\subsection*{The count and its remainder}

\textbf{Student.} Luttinger's rule obtains the electron number by counting the states with $G(0)>0$. Moving the chemical potential $\mu$ through an insulating gap leaves the electron number unchanged, so why should the count change?

\textbf{Lecturer.} Because $G(0)$ can change sign through a zero, and a gap excludes poles but not zeros. Take the atomic limit: one site with $N\ge2$ spin-orbitals $a$, no hopping, and grand-canonical equilibrium. Set $\hbar=k_B=1$, measure $\omega$ from $\mu$, and write $x=\omega+\mu$. The Green function and the self-energy are defined by
\begin{equation}
G_a(\omega)=\sum_{r,s}\frac{(P_r+P_s)\,|\langle s|c_a^\dagger|r\rangle|^2}{\omega-K_s+K_r}
=\frac{1}{x-\epsilon_a-\Sigma_a(\omega)} .
\label{eq:lehmann}
\end{equation}
Here $K_r$ are the eigenvalues of $H-\mu\hat n$ and $P_r$ their thermal weights. The level energies $\epsilon_a$ are zero until we split them. For each Hamiltonian below $G$ is diagonal in $a$, so a trace is a sum over $a$.

The residues are positive and add to one. Hence $G_a$ falls monotonically between neighbouring poles $\omega_p$ and has one zero $\omega_z$ there. Differentiating $G_a^{-1}$ gives
\begin{equation}
G_a=\partial_\omega\ln G_a^{-1}+G_a\partial_\omega\Sigma_a
=\sum_p\frac{1}{\omega-\omega_p}-\sum_z\frac{1}{\omega-\omega_z}+G_a\partial_\omega\Sigma_a .
\end{equation}
Sum this over $\omega=i\omega_m=i(2m+1)\pi T$ with the factor $Te^{i\omega_m0^+}$. The left side gives the occupation, and each $1/(\omega-E)$ gives $f(E)=1/(e^{E/T}+1)$. The mean electron number is therefore
\begin{equation}
n=N_L+I,\qquad
N_L=\sum_a\Big[\sum_pf(\omega_p)-\sum_zf(\omega_z)\Big],\qquad
I=T\sum_m\mathrm{Tr}\,G\,\partial_\omega\Sigma .
\label{eq:count}
\end{equation}
As $T\to0$ at fixed $\mu$, the bracket counts poles minus zeros below $\omega=0$. They alternate, beginning with a pole, and $G_a$ is positive just above each pole, so
\begin{equation}
N_L\to\sum_a\theta\big(G_a(0)\big),\qquad
I\to\int_{-\infty}^{\infty}\frac{dy}{2\pi}\,\mathrm{Tr}\,G\,\partial_\omega\Sigma\Big|_{\omega=iy} .
\end{equation}
A zero at $\omega=0$ takes $\theta(0)=1/2$ and a principal value. Luttinger's rule is the statement $I=0$ in this limit.

\subsection*{Dimensional analysis and the number of orbitals}

\textbf{Student.} Without interaction $\Sigma=0$ and $I=0$. Surely a weak interaction leaves $I$ small?

\textbf{Lecturer.} Take $H=\tfrac12U\hat n(\hat n-1)$ with $U>0$. Multiplying all energies, $T$ included, by $\lambda$ preserves the weights in Eq.~\eqref{eq:lehmann}, divides $G$ by $\lambda$ and multiplies $\Sigma$ by $\lambda$. Thus $I$ is a function of $\mu/U$, $T/U$ and $N$. At $T=0$ and fixed $\mu/U$, weakening $U$ cannot change it.

To find its value, note that adding an electron to $k$ others costs $kU$. For $0<\mu<U$ the ground states therefore hold one electron, and they have equal weights as $T\to0$. A given spin-orbital is filled with probability $1/N$, so
\begin{equation}
G=\frac{1/N}{x}+\frac{1-1/N}{x-U}=\frac{x-x_0}{x(x-U)},\qquad x_0=\frac UN ,
\end{equation}
\begin{equation}
\Sigma=x-\frac1G=\frac{N-1}{N}\,U+\frac{N-1}{N^2}\,\frac{U^2}{x-x_0} .
\end{equation}
The zero of $G$ is a pole of $\Sigma$ at $\omega=x_0-\mu$. The integrand of $I$ has the partial fractions
\begin{equation}
G\,\partial_\omega\Sigma=\frac{1}{x-x_0}-\frac{1-1/N}{x}-\frac{1/N}{x-U} .
\end{equation}
At $T=0$ each fraction contributes its residue if its pole lies below $\omega=0$. Multiplying by $N$, we obtain
\begin{equation}
N_L=N\,\theta(x_0-\mu),\qquad I=1-N\,\theta(x_0-\mu),\qquad n=1 .
\label{eq:step}
\end{equation}

\textbf{Student.} For the half-filled Hubbard atom, $N=2$, I would put $\mu=U/2$ and find no failure.

\textbf{Lecturer.} For that atom the pole of $\Sigma$ is at $\omega=U/2-\mu$, and
\begin{equation}
G(0)=\frac{\mu-U/2}{\mu(\mu-U)} .
\end{equation}
The count $2\theta(G(0))$ is 2 in the lower half of the gap and 0 in the upper half, with $I=-1$ and $I=+1$. You chose the particle-hole symmetric point, the single place in the gap where $I$ vanishes. With three orbitals, $N=6$, the count is 6, 3 or 0 for $\mu$ below, at or above $U/6$. Then $I$ is $-5$, $-2$ or $+1$, and no fixed $\mu$ in the gap satisfies the rule.

\textbf{Student.} At large $N$ the residue of $\Sigma$ is $U^2/N-U^2/N^2$ and tends to zero. Does that restore the rule?

\textbf{Lecturer.} No. At fixed $\mu/U$ the count drops from $N$ to 0 when $N$ passes $U/\mu$. Beyond that, each spin-orbital contributes $1/N$ to $I$, and the trace still gives 1.

\subsection*{Hund's coupling}

\textbf{Student.} Your interaction treats all pairs alike. Could Hund's coupling move the zero to the middle of the gap?

\textbf{Lecturer.} Take $N=6$ and the Kanamori interaction
\begin{equation}
H=\frac{\Delta}{2}\hat n(\hat n-1)+J\Big(\frac52\hat n-2\mathbf S^2-\frac12\mathbf L^2\Big),\qquad \Delta=U-3J>0,
\end{equation}
with $J\ge0$. Here $\mathbf S$ is the total spin, and $\mathbf L$ is the total orbital momentum with the three orbitals treated as an $l=1$ triplet. The empty and one-electron states have zero energy. Two electrons have nine states at $\Delta$ ($S=1$, $L=1$), five at $\Delta+2J$ ($S=0$, $L=2$) and one at $\Delta+5J$ ($S=L=0$). Since $H$ is a two-body operator with lowest pair energy $\Delta$, a state of $k$ electrons has energy at least $\Delta k(k-1)/2$. The gap with $n=1$ is therefore $0<\mu<\Delta$.

For each two-electron state, the squared matrix elements in Eq.~\eqref{eq:lehmann}, summed over $a$ and the one-electron states, add to 2. Sharing this among six ground states and six equivalent spin-orbitals gives the weight $1/18$, so
\begin{equation}
G=\frac1{18}\left[\frac3x+\frac{9}{x-\Delta}+\frac{5}{x-\Delta-2J}+\frac{1}{x-\Delta-5J}\right].
\label{eq:hund}
\end{equation}
There is again one zero $x_0$ in the gap, and Eq.~\eqref{eq:step} holds with it. In the variables $\xi=x_0/\Delta$ and $j=J/\Delta$ it obeys
\begin{equation}
\frac3\xi-\frac{9}{1-\xi}=\frac{5}{1+2j-\xi}+\frac{1}{1+5j-\xi} .
\label{eq:zero}
\end{equation}
The left side minus the right side falls with $\xi$ and rises with $j$, so $\xi$ increases with $j$.

For small $j$, expand about the mean of the fifteen pair energies. In units of $\Delta$ their mean is $1+j$ and their variance is $2j^2$, which gives
\begin{equation}
\frac1\xi=\frac{5}{1+j-\xi}+\frac{10j^2}{(1+j-\xi)^3}+O(j^3).
\end{equation}
For large $j$, the right side of Eq.~\eqref{eq:zero} is $27/(10j)$ to leading order, while the left side passes through zero at $\xi=1/4$ with slope $-64$. The two regimes are thus
\begin{equation}
\xi=\begin{cases}
\dfrac16+\dfrac j6-\dfrac{2j^2}{5}+O(j^3), & j\ll1,\\[2ex]
\dfrac14-\dfrac{27}{640\,j}+O(j^{-2}), & j\gg1 .
\end{cases}
\label{eq:xi}
\end{equation}
The initial tangent reaches $1/4$ at $j=1/2$, which locates the crossover; solving Eq.~\eqref{eq:zero} puts $\xi$ halfway between its limits at $j=0.52$. For every $J$ the zero stays in the lowest quarter of the gap.

The rise of $\xi$ levels off at $1/4$, well short of the midgap value $1/2$, as the figure shows for the solution of Eq.~\eqref{eq:zero} ($N=6$, $T\to0$) on a logarithmic $j$ axis. The initial tangent $(1+j)/6$ and the large-$j$ form of Eq.~\eqref{eq:xi}, each cut off where it reaches the opposite limit, lie above and below the full solution. Neither is accurate near the halfway point $j=0.52$, marked by the vertical line.

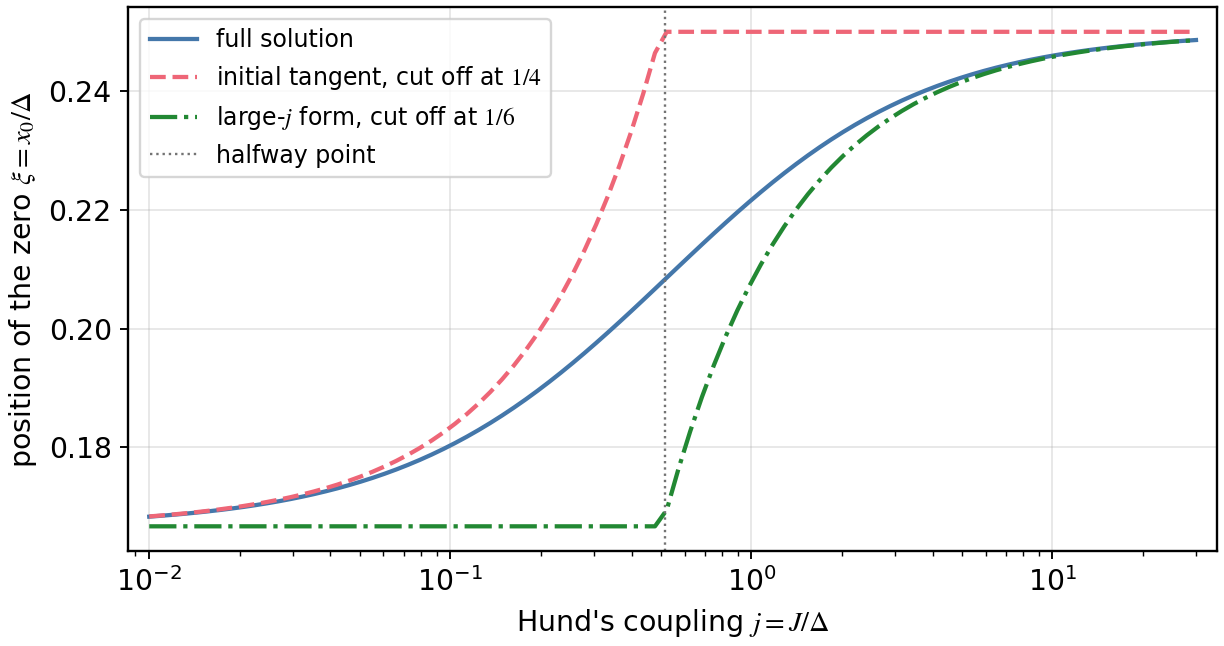

\subsection*{Temperature}

\textbf{Student.} A step in $N_L$ must be rounded at finite temperature. Then $I$ passes through zero after all.

\textbf{Lecturer.} It does. Let $T\ll\mu$ and $T\ll\Delta-\mu$, with $\Delta=U$ when $J=0$. States with other electron numbers then have exponentially small weights. Each pole they add comes with a zero exponentially close to it, and the Fermi factors of the pair cancel in Eq.~\eqref{eq:count}. Dropping terms that carry $e^{-\mu/T}$ or $e^{-(\Delta-\mu)/T}$ leaves
\begin{equation}
N_L=N\big[1-f(x_0-\mu)\big]=\frac{N}{1+e^{(\mu-x_0)/T}},\qquad I=1-N_L .
\label{eq:round}
\end{equation}
For $|\mu-x_0|\ll T$ this is $N_L\simeq N/2-N(\mu-x_0)/(4T)$. For $|\mu-x_0|\gg T$, with $\mu$ nearer to $x_0$ than to either gap edge, $N_L$ differs from its plateau by $Ne^{-|\mu-x_0|/T}$. The crossover has a width of order $T$, and $I$ vanishes at
\begin{equation}
\mu_*=x_0+T\ln(N-1).
\end{equation}
Cooling at fixed $(\mu-x_0)/T$ can produce any $I$ between $1-N$ and 1, so the value at $\mu=x_0$, $T=0$ depends on the path.

\textbf{Student.} Then let the condition $n=1$ choose the path.

\textbf{Lecturer.} At low temperature it requires equal probabilities for zero and two electrons. With $d$ lowest two-electron states this reads $1=d\,e^{(2\mu-\Delta)/T}$, so
\begin{equation}
\mu_c=\frac\Delta2-\frac T2\ln d .
\end{equation}
Here $d=N(N-1)/2$ for $J=0$, and $d=9$ for three orbitals with $T\ll J$. The Hubbard atom has $d=1$, so $\mu_c=\mu_*=U/2$ and the rule holds on this path. For three orbitals $\mu_c$ tends to midgap, above the zero, and Eq.~\eqref{eq:round} gives
\begin{equation}
I\simeq1-6\sqrt d\;e^{-(\Delta/2-x_0)/T}.
\label{eq:low}
\end{equation}
The count tends to 0 while the site holds one electron.

\textbf{Student.} Where, then, is the noninteracting value $I=0$?

\textbf{Lecturer.} At $U\ll T$. Put $J=0$ and keep $n=1$. The poles of $G$ lie at $x=kU$, weighted by the probability that $k$ of the other $N-1$ spin-orbitals are filled. To leading order in $U/T$ this probability is binomial with filling $\nu=1/N$. The poles then have variance $\sigma^2=(N-1)\nu(1-\nu)U^2$ about their mean position $\omega=E$. Since $|\omega_m|\ge\pi T$, we may expand in their spread:
\begin{equation}
G\simeq\frac{1}{\omega-E}+\frac{\sigma^2}{(\omega-E)^3},\qquad
G\,\partial_\omega\Sigma\simeq-\frac{\sigma^2}{(\omega-E)^3}.
\end{equation}
The Matsubara sum of the last expression is $-\sigma^2f''(E)/2$. To leading order $f(E)=\nu$, so $f''(E)=\nu(1-\nu)(1-2\nu)/T^2$ and
\begin{equation}
I\simeq-\frac{(N-1)^3(N-2)}{2N^4}\left(\frac UT\right)^2 .
\label{eq:high}
\end{equation}
For $N=6$ the coefficient is $-125/648$. At $n=1$ and $N\ge3$, taking $U\to0$ first therefore gives $I=0$, whereas taking $T\to0$ first gives $I=1$, because $\mu_c\to U/2$ lies above the zero $U/N$.

For $N=6$ and $J=0$, the correction in Eq.~\eqref{eq:low} and the term in Eq.~\eqref{eq:high} reach unit magnitude at
\begin{equation}
T_1=\frac{U}{3\ln(6\sqrt{15})}=0.106\,U,\qquad
T_2=\sqrt{\frac{125}{648}}\;U=0.439\,U .
\end{equation}
These two scales mark the crossover. Being continuous in $T$, $I$ changes sign between the two regimes.

\subsection*{Level splitting}

\textbf{Student.} You have averaged over six degenerate ground states. A small field would select among them.

\textbf{Lecturer.} Take $J=0$, leave $g$ spin-orbitals at zero energy and raise the other $6-g$ by $\delta>0$. For $T\ll\mu$ and $T\ll U-\mu$ the site holds one electron, in spin-orbital $a$ with Boltzmann probability $\nu_a$. Then
\begin{equation}
G_a=\frac{\nu_a}{x-\epsilon_a}+\frac{1-\nu_a}{x-\epsilon_a-U},
\end{equation}
which vanishes at $x=\epsilon_a+\nu_aU$. For a lower level,
\begin{equation}
\nu_a=\frac{1}{g+(6-g)e^{-\delta/T}}\simeq
\begin{cases}
\dfrac16+\dfrac{6-g}{36}\,\dfrac\delta T, & \delta\ll T,\\[2ex]
\dfrac1g-\dfrac{6-g}{g^2}\,e^{-\delta/T}, & \delta\gg T .
\end{cases}
\label{eq:split}
\end{equation}
For $g=1$ or 2 the crossover lies at $\delta=T\ln[(6-g)/g]$, where the two groups are equally populated. A splitting of order $T$ thus moves the zero by an amount of order $U$.

As $T\to0$ at fixed $\delta$, each upper level retains a single pole above $\mu$ and contributes to neither $N_L$ nor $I$. For $g=1$ the lower level has $G=1/x$, so $N_L=1$ and $I=0$: selecting one ground state restores the rule. A crystal field that leaves a spin doublet lowest has $g=2$ and reproduces the Hubbard atom, with its count of 2 or 0.

\subsection*{Numbers for a three-orbital site}

\textbf{Student.} In which of these regimes does a model of LaTiO$_3$ fall?

\textbf{Lecturer.} Represent a titanium site by an isolated shell of three degenerate orbitals with one electron, and assume $U=4$ eV and $J=0.6$ eV. The following numbers belong to this model. Its gap is $\Delta=2.20$ eV, and $j=0.273$ lies below the Hund crossover. Equation~\eqref{eq:zero} gives $x_0=0.430$ eV. The small-$j$ form of Eq.~\eqref{eq:xi} gives 0.401 eV and is closer than the large-$j$ form, which gives 0.210 eV. At $T=0$ the count is 6 over the lowest 19.5 percent of the gap and 0 over the rest.

At 300 K, or $T=25.9$ meV, Eqs.~\eqref{eq:hund} and \eqref{eq:round} give the following values. Each listed $\mu$ is more than $10T$ from both gap edges, and $J$ exceeds $10T$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Choice of $\mu$ & $\mu$ (eV) & $G(0)$ (eV$^{-1}$) & $N_L$ & $I$\\
\hline
$x_0-4T$ & $0.327$ & $0.142$ & $5.89$ & $-4.89$\\
$x_0$ & $0.430$ & $0$ & $3$ & $-2$\\
$\mu_*$ & $0.472$ & $-0.0424$ & $1$ & $0$\\
$\mu_c$ & $1.07$ & $-0.420$ & $0$ & $1.00$\\
\hline
\end{tabular}
\end{center}

With $J=0$ and the same $U$, the zero lies at 0.667 eV. The thermal scales are $T_1=0.424$ eV and $T_2=1.76$ eV, both more than ten times $T$. The splitting crossovers lie at 17.9 meV for $g=2$ and 41.6 meV for $g=1$. An assumed crystal field $\delta=0.1$ eV with $g=2$ gives $\nu_a=0.480$ by Eq.~\eqref{eq:split}. It moves the zero of the lower doublet to 1.92 eV, just below the Hubbard-atom position $U/2=2$ eV.